# The dipole that turns backwards

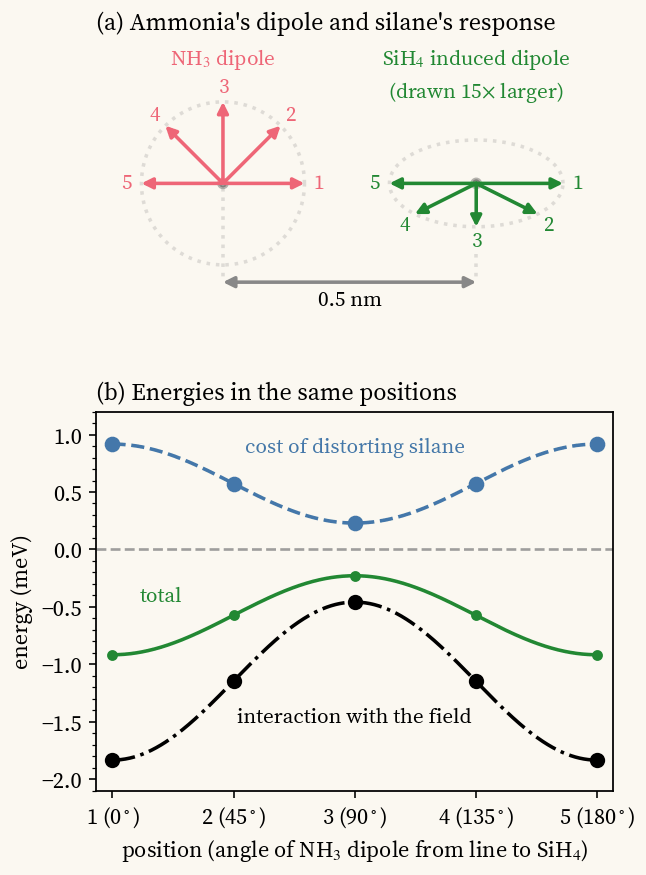

Follow the green arrow: the small dipole that ammonia's electric field creates in silane. At position 1 it points the same way as ammonia's. Now turn ammonia anticlockwise, through 2 and 3, and watch which way the green arrow goes.

Straight ahead of a dipole, the field points along it. Beside it, the field points backwards and is weaker. So silane copies the lengthwise part of ammonia's dipole and reverses the sideways part.

## Paying for the stretch

Silane's electrons resist being shifted, much as a spring resists stretching: the cost grows as the square of the dipole. Compare the lengths of green arrows 3 and 1, square the ratio, and multiply by the 0.9 meV cost at position 1. The blue dot at 3 checks your answer.

At every position, this cost takes back half of what the field offers. The other half remains as attraction.

By position 5 the green arrow has reversed, yet all three energies are back where they began. Over all orientations, equally weighted, the arrows cancel; the attraction survives.

The molecules are treated as points, with strengths from a Hartree–Fock calculation. Real ones are too large for that at 0.5 nm, so the energies give only the scale.